# Does a rougher surface weaken the fringes?

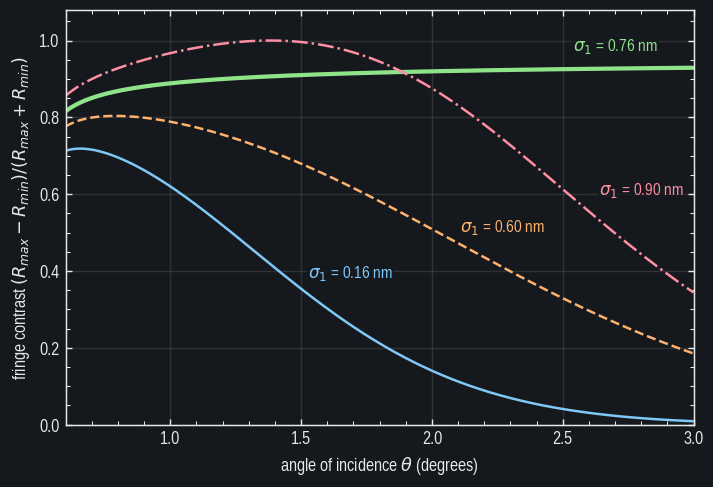

**The claim.** Roughness washes out the thickness fringes in X-ray reflectivity, so for a given film and buried interface, the smoothest surface gives the highest fringe contrast.

**Where the figure refutes it.** Follow a vertical line at 1.38°. The smoothest surface, in blue, has a contrast of about 0.4. Contrast then rises with every increase in surface roughness $\sigma_1$, and the roughest surface, in pink, reaches 1.

The curves are calculated for a uniform 65.3 nm film on silicon, with optical constants close to those of copper at the Cu Kα wavelength. Only $\sigma_1$ changes; the roughness of the buried interface stays at $\sigma_2 = 0.76$ nm.

Contrast measures how well two reflected amplitudes match, not how large they are. If $\rho$ is the buried-interface amplitude divided by the surface amplitude, then, for these weak reflections,

$$C \approx \frac{2\rho}{1+\rho^2}.$$

In this model, roughness multiplies each amplitude by $\exp(-2k^2\sigma^2)$, where $k = 2\pi\sin\theta/\lambda$. On the green curve the two roughnesses are equal, so these factors cancel in $\rho$. What remains is the imbalance due to optical contrast and absorption. Green reads about 0.91 at 1.38°, which gives $\rho \approx 0.64$, taking the buried reflection as the weaker one, as it is here.

Perfect contrast therefore requires the surface amplitude to be cut to 0.64 of its value on the green curve. Going from 0.76 to 0.90 nm at this angle, where $k \approx 0.982$ nm⁻¹, does this:

$$\exp\left[-2k^2(0.90^2-0.76^2)\right] \approx 0.64.$$

That is why the pink maximum lies here. The additional roughness weakens the stronger beam until it matches the weaker one.

**Where extra roughness does hurt.** Beyond its maximum, the pink curve falls because the surface has become the weaker reflector. It crosses green near 1.89°, but the two samples do not have the same amplitude balance there. Their ratios are reciprocals: about 0.66 for green and 1.5 for pink. Since $C$ is unchanged when $\rho$ is replaced by $1/\rho$, a single contrast value cannot tell which interface reflects more strongly.

Even at 3°, the roughest surface has not become the worst case. Pink still lies above both orange and blue. The steep loss of contrast on those two curves comes from a surface that is too smooth relative to the interface beneath it. Green, with matched roughnesses, keeps rising slowly as the absorption path through the film shortens.

**What survives of the claim.** The absolute fringe swing, $R_{max}-R_{min}$, does shrink as the surface roughens. For weak reflections it is proportional to the product of the two amplitudes. At 1.38°, going from $\sigma_1 = 0.16$ to 0.90 nm reduces it to

$$\exp\left[-2k^2(0.90^2-0.16^2)\right] \approx 0.22$$

of its former size, even as the contrast more than doubles. The minima deepen relative to the maxima, but the whole signal is weaker. The calculation includes neither background nor instrumental broadening; a constant background would fill in those deep minima and could erase much of the gain.

The defensible statement is narrower: roughening the surface always reduces the fringe swing in this model, but it reduces the contrast only once the surface reflection is already the weaker of the two. Rapidly fading fringes are therefore not, by themselves, evidence of a rough surface.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
